# Static permittivity tensor from Born charges and zone-centre modes

## 1. Premises and conventions

Units are SI. $\varepsilon_0$ is the vacuum permittivity, and every other $\varepsilon$ is a relative permittivity. The elementary charge is $e>0$. Frequencies $\omega$ are angular. The indices $\alpha,\beta,\gamma$ are Cartesian. The primitive cell has volume $V$ and holds $N$ ions, labelled $\kappa$, with masses $M_\kappa$ and total mass $M$.

- **P1. Insulator.** The crystal is periodic, each cell is neutral, and there are no free carriers.
- **P2. Adiabatic electrons.** The electrons stay in the ground state that belongs to the instantaneous ion positions and field. The ions obey Newton's equations without damping.
- **P3. Zone-centre displacements.** Ion $\kappa$ has the same displacement $\mathbf u_\kappa$ in every cell. The lattice vectors are held fixed, so the strain is zero.
- **P4. Harmonic approximation.** The energy is kept to second order in displacements and field together. The expansion point, called the reference state, is an equilibrium at zero field.
- **P5. Stability.** At zero field the second-order energy is positive for every displacement pattern other than a rigid translation. The permittivity at fixed ions is positive definite.

$\mathbf E$ is the macroscopic field inside the crystal, that is, the cell average of the microscopic field. The polarisation $\mathbf P$ is measured from its value in the reference state, and $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$. The force on ion $\kappa$ is $\mathbf F_\kappa$.

Two permittivities are defined, one with the ions held and one with the ions relaxed:

$$
\varepsilon^\infty_{\alpha\beta}=\delta_{\alpha\beta}+\frac{1}{\varepsilon_0}\left.\frac{\partial P_\alpha}{\partial E_\beta}\right|_{u=0},
\qquad
\varepsilon^{\mathrm s}_{\alpha\beta}=\delta_{\alpha\beta}+\frac{1}{\varepsilon_0}\left.\frac{\partial P_\alpha}{\partial E_\beta}\right|_{F=0}.
\tag{1}
$$

The first is the electronic permittivity, the second the static permittivity. Their difference $\Delta\varepsilon=\varepsilon^{\mathrm s}-\varepsilon^\infty$ is the ionic contribution.

## 2. Energy of a cell in a field

Let $W$ be the internal energy per cell, field energy included. Moving the ions slowly against the forces $\mathbf F_\kappa$ takes the work $-\sum_\kappa\mathbf F_\kappa\cdot d\mathbf u_\kappa$. By electrostatics, changing $\mathbf D$ takes the work $\mathbf E\cdot d\mathbf D$ per unit volume. Hence

$$
dW=-\sum_\kappa\mathbf F_\kappa\cdot d\mathbf u_\kappa+V\,\mathbf E\cdot d\mathbf D .
\tag{2}
$$

The definitions (1) have $\mathbf E$ as the independent variable. Make a Legendre transformation and remove the vacuum term, which defines the electric enthalpy

$$
H=W-V\,\mathbf E\cdot\mathbf D+\tfrac12V\varepsilon_0E^2 .
$$

In $dH$ the terms in $d\mathbf D$ cancel, and those in $d\mathbf E$ combine to $-V(\mathbf D-\varepsilon_0\mathbf E)\cdot d\mathbf E$:

$$
dH=-\sum_\kappa\mathbf F_\kappa\cdot d\mathbf u_\kappa-V\,\mathbf P\cdot d\mathbf E .
\tag{3}
$$

Expand $H$ about the reference state. There $\mathbf F_\kappa=0$ and $\mathbf P=0$, so the linear terms vanish. By P4 three quadratic terms remain:

$$
H=H_0+\frac12\sum_{\kappa\beta,\kappa'\gamma}\Phi_{\kappa\beta,\kappa'\gamma}\,u_{\kappa\beta}u_{\kappa'\gamma}
-e\sum_{\kappa\alpha\beta}Z^*_{\kappa,\alpha\beta}\,E_\alpha u_{\kappa\beta}
-\frac{V\varepsilon_0}{2}\sum_{\alpha\beta}\chi^\infty_{\alpha\beta}E_\alpha E_\beta .
\tag{4}
$$

This equation defines the force constants $\Phi$, the dimensionless Born charges $Z^*_\kappa$ and the electronic susceptibility $\chi^\infty$. As matrices of second derivatives, $\Phi$ and $\chi^\infty$ are real and symmetric.

Differentiate (4) and compare with (3):

$$
P_\alpha=\varepsilon_0\sum_\beta\chi^\infty_{\alpha\beta}E_\beta+\frac eV\sum_{\kappa\beta}Z^*_{\kappa,\alpha\beta}\,u_{\kappa\beta},
\tag{5}
$$

$$
F_{\kappa\beta}=-\sum_{\kappa'\gamma}\Phi_{\kappa\beta,\kappa'\gamma}\,u_{\kappa'\gamma}+e\sum_\alpha Z^*_{\kappa,\alpha\beta}\,E_\alpha .
\tag{6}
$$

Three consequences follow.

1. Setting $u=0$ in (5) gives $\varepsilon^\infty_{\alpha\beta}=\delta_{\alpha\beta}+\chi^\infty_{\alpha\beta}$.
2. By (6), $\Phi$ gives the restoring forces at zero macroscopic field. It is a derivative of the full energy, so it contains the microscopic Coulomb forces. The same holds for $Z^*$ and $\chi^\infty$, and no local-field correction is to be added.
3. One tensor gives both the polarisation per displacement and the force per field, because both are the same mixed derivative of $H$:

$$
eZ^*_{\kappa,\alpha\beta}=V\left.\frac{\partial P_\alpha}{\partial u_{\kappa\beta}}\right|_{E}=\left.\frac{\partial F_{\kappa\beta}}{\partial E_\alpha}\right|_{u}.
\tag{7}
$$

By convention the first Cartesian index of $Z^*_\kappa$ belongs to the field and the second to the displacement. Equation (7) imposes no symmetry between the two.

## 3. Sum rules

Translate the whole crystal at $\mathbf E=0$, so that $\mathbf u_\kappa=\boldsymbol\tau$ for all $\kappa$. By P2 the electrons move rigidly with the ions.

The translated crystal is again in equilibrium, so the forces (6) vanish for every $\boldsymbol\tau$. The dipole moment per cell changes by the total cell charge times $\boldsymbol\tau$, which is zero by P1. So the polarisation (5) also vanishes for every $\boldsymbol\tau$. Therefore

$$
\sum_{\kappa'}\Phi_{\kappa\beta,\kappa'\gamma}=0,
\qquad
\sum_\kappa Z^*_{\kappa,\alpha\beta}=0 .
\tag{8}
$$

Summing (6) over $\kappa$, with (8) and the symmetry of $\Phi$, shows that a uniform field exerts no net force on the cell.

## 4. Normal modes

### Eigenproblem

At $\mathbf E=0$ the equations of motion are $M_\kappa\ddot u_{\kappa\beta}=-\sum_{\kappa'\gamma}\Phi_{\kappa\beta,\kappa'\gamma}u_{\kappa'\gamma}$. Insert $u_{\kappa\beta}\propto M_\kappa^{-1/2}\,\xi_{\kappa\beta}\cos\omega t$ and divide by $\sqrt{M_\kappa}$:

$$
\sum_{\kappa'\gamma}\Lambda_{\kappa\beta,\kappa'\gamma}\,\xi^m_{\kappa'\gamma}=\omega_m^2\,\xi^m_{\kappa\beta},
\qquad
\Lambda_{\kappa\beta,\kappa'\gamma}=\frac{\Phi_{\kappa\beta,\kappa'\gamma}}{\sqrt{M_\kappa M_{\kappa'}}} .
\tag{9}
$$

The dynamical matrix $\Lambda$ is real and symmetric. By the spectral theorem it has $3N$ real eigenvectors $\xi^m$ that form a complete orthonormal set:

$$
\sum_{\kappa\beta}\xi^m_{\kappa\beta}\,\xi^{m'}_{\kappa\beta}=\delta_{mm'} .
\tag{10}
$$

The quadratic form of $\Lambda$ on the vector $\sqrt{M_\kappa}\,u_{\kappa\beta}$ equals that of $\Phi$ on $u_{\kappa\beta}$. By (8) and P5 it is zero for translations and positive otherwise. The spectrum therefore splits into two parts:

- three **acoustic** modes with $\omega_m=0$ and $\xi_{\kappa\beta}=\sqrt{M_\kappa/M}\,\delta_{\beta\gamma}$, one for each direction $\gamma$;
- $3N-3$ **optical** modes with $\omega_m^2>0$.

### Normal coordinates and mode charges

By completeness any displacement pattern can be written with normal coordinates $Q_m$:

$$
u_{\kappa\beta}=\frac{1}{\sqrt{M_\kappa}}\sum_m\xi^m_{\kappa\beta}\,Q_m .
\tag{11}
$$

Insert (11) in each term of the energy. By (10) the kinetic energy per cell is $\frac12\sum_m\dot Q_m^2$. By (9) and (10) the force-constant term of (4) is $\frac12\sum_m\omega_m^2Q_m^2$. The coupling term becomes $-\sum_{m\alpha}\mathcal Z_{m\alpha}E_\alpha Q_m$, with the **mode charge vector**

$$
\mathcal Z_{m\alpha}=e\sum_{\kappa\beta}\frac{Z^*_{\kappa,\alpha\beta}\,\xi^m_{\kappa\beta}}{\sqrt{M_\kappa}} .
\tag{12}
$$

Its unit is $\mathrm{C\,kg^{-1/2}}$. A mode with $\boldsymbol{\mathcal Z}_m\neq0$ is called infrared-active.

For the acoustic mode along $\gamma$ the factors $\sqrt{M_\kappa}$ cancel in (12), and (8) gives

$$
\mathcal Z_{m\alpha}=\frac{e}{\sqrt M}\sum_\kappa Z^*_{\kappa,\alpha\gamma}=0 .
$$

Acoustic modes thus have neither a restoring force nor a coupling to the field, and they drop out of $H$. From here on, sums over $m$ run over the optical modes. Equations (4) and (5) become

$$
H=H_0+\sum_m\left[\tfrac12\omega_m^2Q_m^2-(\boldsymbol{\mathcal Z}_m\cdot\mathbf E)\,Q_m\right]-\tfrac12V\varepsilon_0\,\mathbf E\cdot\chi^\infty\mathbf E ,
\tag{13}
$$

$$
P_\alpha=\varepsilon_0\sum_\beta\chi^\infty_{\alpha\beta}E_\beta+\frac1V\sum_m\mathcal Z_{m\alpha}Q_m .
\tag{14}
$$

The equation of motion $\ddot Q_m=-\partial H/\partial Q_m$ is that of an independent driven oscillator:

$$
\ddot Q_m+\omega_m^2Q_m=\boldsymbol{\mathcal Z}_m\cdot\mathbf E .
\tag{15}
$$

## 5. The static tensor

In a constant field the forces vanish when

$$
Q_m=\bar Q_m=\frac{\boldsymbol{\mathcal Z}_m\cdot\mathbf E}{\omega_m^2} .
\tag{16}
$$

This point is the minimum of $H$ at fixed $\mathbf E$, since every $\omega_m^2$ in (13) is positive. Insert (16) in (14):

$$
P_\alpha=\sum_\beta\left[\varepsilon_0\chi^\infty_{\alpha\beta}+\frac1V\sum_m\frac{\mathcal Z_{m\alpha}\mathcal Z_{m\beta}}{\omega_m^2}\right]E_\beta .
$$

The definition (1) then gives the result:

$$
\boxed{\;\varepsilon^{\mathrm s}_{\alpha\beta}=\varepsilon^\infty_{\alpha\beta}+\frac{1}{\varepsilon_0V}\sum_{m\ \mathrm{optical}}\frac{\mathcal Z_{m\alpha}\,\mathcal Z_{m\beta}}{\omega_m^2}\;}
\tag{17}
$$

It holds under P1–P5, so it is the permittivity at zero strain. The $\omega_m$ are the zone-centre frequencies at zero macroscopic field, and the eigenvectors in (12) are normalised over the cell of volume $V$. One factor $\mathcal Z$ comes from the force that drives the mode, the other from the polarisation that the mode carries.

For a field proportional to $\cos\omega t$ with $\omega\neq\omega_m$, the driven solution of (15) is $Q_m=\boldsymbol{\mathcal Z}_m\cdot\mathbf E/(\omega_m^2-\omega^2)$. The same substitution in (14) gives

$$
\varepsilon_{\alpha\beta}(\omega)=\varepsilon^\infty_{\alpha\beta}+\frac{1}{\varepsilon_0V}\sum_m\frac{\mathcal Z_{m\alpha}\,\mathcal Z_{m\beta}}{\omega_m^2-\omega^2} .
\tag{18}
$$

This tends to (17) as $\omega\to0$ and to $\varepsilon^\infty$ as $\omega\to\infty$. Its poles lie at the frequencies of the infrared-active modes.

## 6. Properties of the result

**Symmetry and sign.** Each term of (17) is symmetric in $\alpha,\beta$. For a unit vector $\mathbf n$ write $\varepsilon_n=\mathbf n\cdot\varepsilon\,\mathbf n$. Then

$$
\varepsilon^{\mathrm s}_n-\varepsilon^\infty_n=\frac{1}{\varepsilon_0V}\sum_m\frac{(\mathbf n\cdot\boldsymbol{\mathcal Z}_m)^2}{\omega_m^2}\ge0 .
$$

Ionic relaxation cannot lower the permittivity in any direction.

**Choice of eigenvectors.** Within a degenerate set the eigenvectors may be mixed by an orthogonal matrix $O$. By (12) the mode charges mix in the same way. Since $O^{\mathsf T}O=1$, the sum of $\mathcal Z_{m\alpha}\mathcal Z_{m\beta}$ over the set is unchanged, and so is (17).

**Independence of the masses.** Solve $F=0$ in (6) directly. By (8) a translation changes neither forces nor polarisation, so set $\mathbf u_1=0$. The three equations for ion 1 follow from the others, because the net force is zero.

Let $\tilde\Phi$ be $\Phi$ without the rows and columns of ion 1. It is positive definite by P5, hence invertible. Let $\tilde Z$ be the $3\times(3N-3)$ matrix of the remaining Born charges. The remaining displacements are $e\,\tilde\Phi^{-1}\tilde Z^{\mathsf T}\mathbf E$, and (5) gives

$$
\Delta\varepsilon=\frac{e^2}{\varepsilon_0V}\,\tilde Z\,\tilde\Phi^{-1}\tilde Z^{\mathsf T} .
\tag{19}
$$

No mass appears. At fixed $\Phi$, $Z^*$ and $V$, a change of isotope alters the frequencies and mode charges but leaves the sum in (17) unchanged.

**Quantum and thermal motion.** Complete the square in each bracket of (13):

$$
\tfrac12\omega_m^2Q_m^2-(\boldsymbol{\mathcal Z}_m\cdot\mathbf E)\,Q_m=\tfrac12\omega_m^2(Q_m-\bar Q_m)^2-\frac{(\boldsymbol{\mathcal Z}_m\cdot\mathbf E)^2}{2\omega_m^2} .
$$

The field shifts the parabola without changing its curvature. The thermal distribution of $Q_m$, classical or quantum, is symmetric about $\bar Q_m$, so its mean is $\bar Q_m$. Equation (14) is linear in $Q_m$. Hence (17) also holds for the thermal average at any temperature, as long as the coefficients in (4) are fixed.

## 7. The $\omega_m$ are the transverse optical frequencies

Consider a lattice wave with wave vector along the unit vector $\mathbf n$. Add two premises: the wavelength is so long that (14) and (15) hold locally, and the field obeys electrostatics.

From $\nabla\times\mathbf E=0$ the field of the wave is parallel to $\mathbf n$. From $\nabla\cdot\mathbf D=0$ follows $\mathbf n\cdot\mathbf D=0$. With (14) this fixes the field:

$$
\mathbf E=-\frac{\mathbf n}{\varepsilon_0V\varepsilon^\infty_n}\sum_m(\mathbf n\cdot\boldsymbol{\mathcal Z}_m)\,Q_m .
\tag{20}
$$

Insert it in (15):

$$
\ddot Q_m=-\sum_{m'}\left(\omega_m^2\,\delta_{mm'}+b_mb_{m'}\right)Q_{m'},
\qquad
b_m=\frac{\mathbf n\cdot\boldsymbol{\mathcal Z}_m}{\sqrt{\varepsilon_0V\varepsilon^\infty_n}} .
\tag{21}
$$

A mode whose polarisation is transverse, $\mathbf n\cdot\boldsymbol{\mathcal Z}_m=0$, has $b_m=0$. It produces no macroscopic field and oscillates at $\omega_m$. The frequencies in (17) are therefore the transverse optical (TO) frequencies. A mode with a longitudinal polarisation feels the additional restoring term $b_mb_{m'}$.

Let $\tilde\omega_m^2(\mathbf n)$ be the eigenvalues of the matrix in (21). Their product is its determinant. For an invertible matrix $A$ the matrix determinant lemma states $\det(A+bb^{\mathsf T})=(1+b^{\mathsf T}A^{-1}b)\det A$. Take $A=\mathrm{diag}(\omega_m^2)$ and use (17):

$$
\prod_m\frac{\tilde\omega_m^2(\mathbf n)}{\omega_m^2}=1+\sum_m\frac{b_m^2}{\omega_m^2}=\frac{\varepsilon^{\mathrm s}_n}{\varepsilon^\infty_n} .
\tag{22}
$$

This is the Lyddane–Sachs–Teller relation for any number of modes.

**Gate capacitor.** Place a film of thickness $t_{\mathrm{ox}}$ and normal $\mathbf n$ between ideal planar electrodes. Take it to be homogeneous and unstrained, with the tensor (17) throughout. The tangential field vanishes at the electrodes, so a voltage drop $U$ across the film sets $\mathbf E=\mathbf n\,U/t_{\mathrm{ox}}$. The electrode charge per area changes by $\mathbf n\cdot\mathbf D$, and the static capacitance per area is

$$
C=\frac{\varepsilon_0\,\varepsilon^{\mathrm s}_n}{t_{\mathrm{ox}}} .
\tag{23}
$$

The voltage fixes $\mathbf E$, so the TO frequencies determine $C$ although the field is normal to the film.

## 8. Cubic HfO₂

### Structure and symmetry

Model cubic HfO₂ by the fluorite structure. The lattice is face-centred cubic with cube edge $a$, so $V=a^3/4$. The primitive cell has Hf at the origin and two O ions at $\pm\frac a4(1,1,1)$. With $N=3$ there are six optical modes.

The twofold rotations about the cube axes and the threefold rotation about $[111]$ map each of the three sublattices onto itself. Therefore $\varepsilon^\infty$, each $Z^*_\kappa$ and each $3\times3$ block of $\Phi$ are invariant under them. The twofold rotations force the off-diagonal elements to vanish, and the threefold rotation makes the diagonal elements equal. All these tensors are multiples of the unit matrix, and the three Cartesian directions decouple.

Inversion through Hf exchanges the two O sublattices, so their Born charges are equal. The sum rule (8) then gives

$$
Z^*_{\mathrm{Hf}}=Z,\qquad Z^*_{\mathrm O}=-Z/2 .
$$

Inversion and (8) likewise leave two independent force constants, $k$ and $k'$. For one direction, in the order (Hf, O, O),

$$
\Phi=\begin{pmatrix}2k&-k&-k\\-k&k+k'&-k'\\-k&-k'&k+k'\end{pmatrix}.
\tag{24}
$$

### Modes

Here $M=M_{\mathrm{Hf}}+2M_{\mathrm O}$. Define the reduced mass of Hf against the oxygen pair, $\mu=2M_{\mathrm O}M_{\mathrm{Hf}}/M$. Each of the following three patterns occurs once per direction and so forms a triplet.

1. **Acoustic triplet**, $u\propto(1,1,1)$. Its frequency and its mode charge are zero.
2. **Oxygen triplet**, $u\propto(0,1,-1)$. Here $\Phi u=(k+2k')\,u$, so $\omega^2=(k+2k')/M_{\mathrm O}$. Equal Born charges move oppositely, and (12) gives zero.
3. **Polar triplet**, $u\propto(2M_{\mathrm O},-M_{\mathrm{Hf}},-M_{\mathrm{Hf}})$. For this vector $\Phi u=kM\,(2,-1,-1)$, while the products $M_\kappa u_\kappa$ are $M_{\mathrm O}M_{\mathrm{Hf}}\,(2,-1,-1)$. Their ratio is the squared frequency, $\omega_{\mathrm T}^2=2k/\mu$.

P5 requires $k>0$ and $k+2k'>0$.

For the polar pattern $\sum_\kappa M_\kappa u_\kappa^2=2M_{\mathrm O}M_{\mathrm{Hf}}M$. Multiply each component by $\sqrt{M_\kappa}$ and normalise:

$$
\xi^{\mathrm T}=\left(\sqrt{\frac{2M_{\mathrm O}}{M}},\;-\sqrt{\frac{M_{\mathrm{Hf}}}{2M}},\;-\sqrt{\frac{M_{\mathrm{Hf}}}{2M}}\right).
\tag{25}
$$

By (12) its mode charge points along the displacement and has the value

$$
\mathcal Z_{\mathrm T}=eZ\left[\sqrt{\frac{2M_{\mathrm O}}{MM_{\mathrm{Hf}}}}+\sqrt{\frac{M_{\mathrm{Hf}}}{2MM_{\mathrm O}}}\right]
=eZ\,\frac{2M_{\mathrm O}+M_{\mathrm{Hf}}}{\sqrt{2MM_{\mathrm O}M_{\mathrm{Hf}}}}
=\frac{eZ}{\sqrt\mu} .
\tag{26}
$$

For $Z\neq0$ the polar triplet is thus the single infrared-active triplet.

### Permittivity

The three members of the triplet have mode charges along $x$, $y$ and $z$. Their sum of $\mathcal Z_{m\alpha}\mathcal Z_{m\beta}$ is $\mathcal Z_{\mathrm T}^2\,\delta_{\alpha\beta}$: each diagonal element receives one member. Equation (17) reduces to $\varepsilon^{\mathrm s}_{\alpha\beta}=\varepsilon^{\mathrm s}\delta_{\alpha\beta}$ with

$$
\varepsilon^{\mathrm s}=\varepsilon^\infty+\frac{\mathcal Z_{\mathrm T}^2}{\varepsilon_0V\omega_{\mathrm T}^2}
=\varepsilon^\infty+\frac{4Z^2e^2}{\varepsilon_0a^3\mu\,\omega_{\mathrm T}^2} .
\tag{27}
$$

As a check, displace Hf by $\eta$ relative to both O sublattices, along the field. The $\eta$-dependent part of (4) is $k\eta^2-eZE\eta$, with its minimum at

$$
\eta=\frac{eZE}{2k} .
\tag{28}
$$

The ionic polarisation is $eZ\eta/V$, so $\Delta\varepsilon=Z^2e^2/(2k\varepsilon_0V)$. This equals the ionic term of (27) because $2k=\mu\omega_{\mathrm T}^2$. It contains neither the masses nor $k'$.

For any $\mathbf n$, choose one member of the triplet along $\mathbf n$ and two across it. The first is the longitudinal optical (LO) mode, of frequency $\omega_{\mathrm L}$. All other optical modes have $b_m=0$ and cancel in (22), which leaves

$$
\omega_{\mathrm L}=\omega_{\mathrm T}\sqrt{\varepsilon^{\mathrm s}/\varepsilon^\infty} .
\tag{29}
$$

## 9. Numerical illustration

The given masses are 178.49 amu for Hf and 15.999 amu for O. The following four values are assumed parameters of the fluorite model, so the results belong to the model:

- cube edge $a$ = 0.51 nm;
- Born charge $Z$ = 5.5;
- electronic permittivity $\varepsilon^\infty$ = 5;
- TO wavenumber $\omega_{\mathrm T}/(2\pi c)$ = 280 cm⁻¹, where $c$ is the speed of light.

| Quantity | From | Value |
|---|---|---|
| Cell volume $V$ | $a^3/4$ | 0.0332 nm³ |
| Reduced mass $\mu$ | $2M_{\mathrm O}M_{\mathrm{Hf}}/M$ | 27.1 amu |
| Oxygen Born charge | $-Z/2$ | −2.75 |
| TO frequency $\omega_{\mathrm T}$ | wavenumber times $2\pi c$ | 5.27 × 10¹³ rad/s |
| Force constant $k$ | $\mu\omega_{\mathrm T}^2/2$ | 62.7 N/m |
| Eigenvector component on Hf | (25) | 0.390 |
| Eigenvector component on each O | (25) | −0.651 |
| Mode charge $\mathcal Z_{\mathrm T}$ | (26) | 1.06 $e/\sqrt{\mathrm{amu}}$ |
| Ionic contribution $\Delta\varepsilon$ | (27) | 21.1 |
| Static permittivity $\varepsilon^{\mathrm s}$ | (27) | 26.1 |
| LO wavenumber $\omega_{\mathrm L}/(2\pi c)$ | (29) | 640 cm⁻¹ |

Take a gate oxide of this model with a thickness of 3 nm and a voltage drop of 0.3 V. The field is 0.100 V/nm, and by (28) the Hf sublattice shifts by 0.703 pm relative to the oxygen sublattices. By (23) the capacitance per area is 0.0770 F/m², against 0.0148 F/m² with the ions held fixed. The single infrared-active triplet supplies 80.8 % of the static permittivity $\varepsilon^{\mathrm s}$ = 26.1.

The plot below shows $\varepsilon^{\mathrm s}$ from (27) against the TO wavenumber for Born charges $Z$ = 4.5, 5.5 and 6.5, with the masses, $a$ = 0.51 nm and $\varepsilon^\infty$ = 5 held fixed. The height of each curve above $\varepsilon^\infty$ is the ionic contribution, proportional to $Z^2/\omega_{\mathrm T}^2$, so a soft polar mode with a large Born charge gives a high permittivity. For $Z$ = 5.5, doubling the wavenumber from the assumed 280 cm⁻¹ would lower $\varepsilon^{\mathrm s}$ from 26.1 to 10.3.

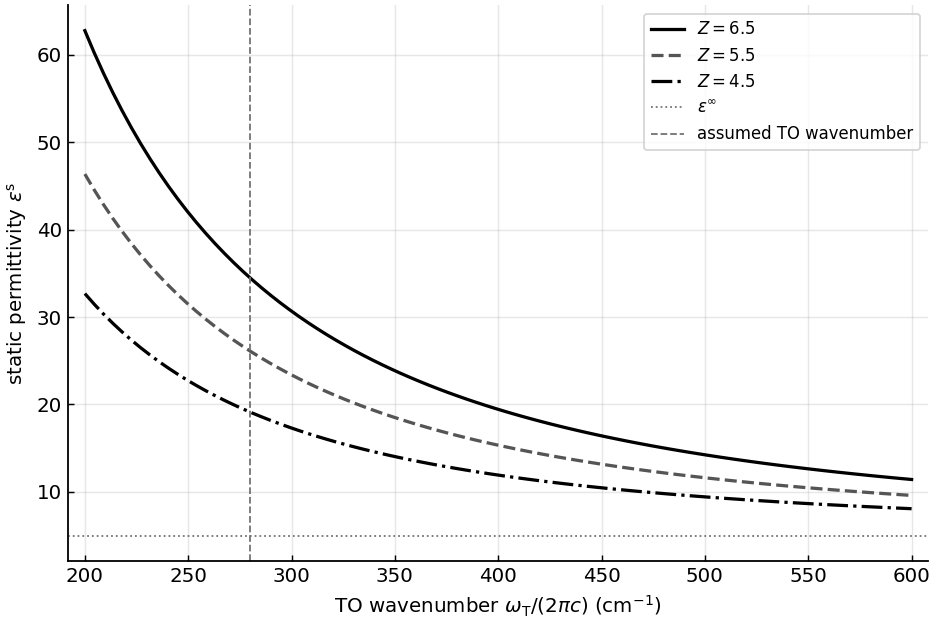

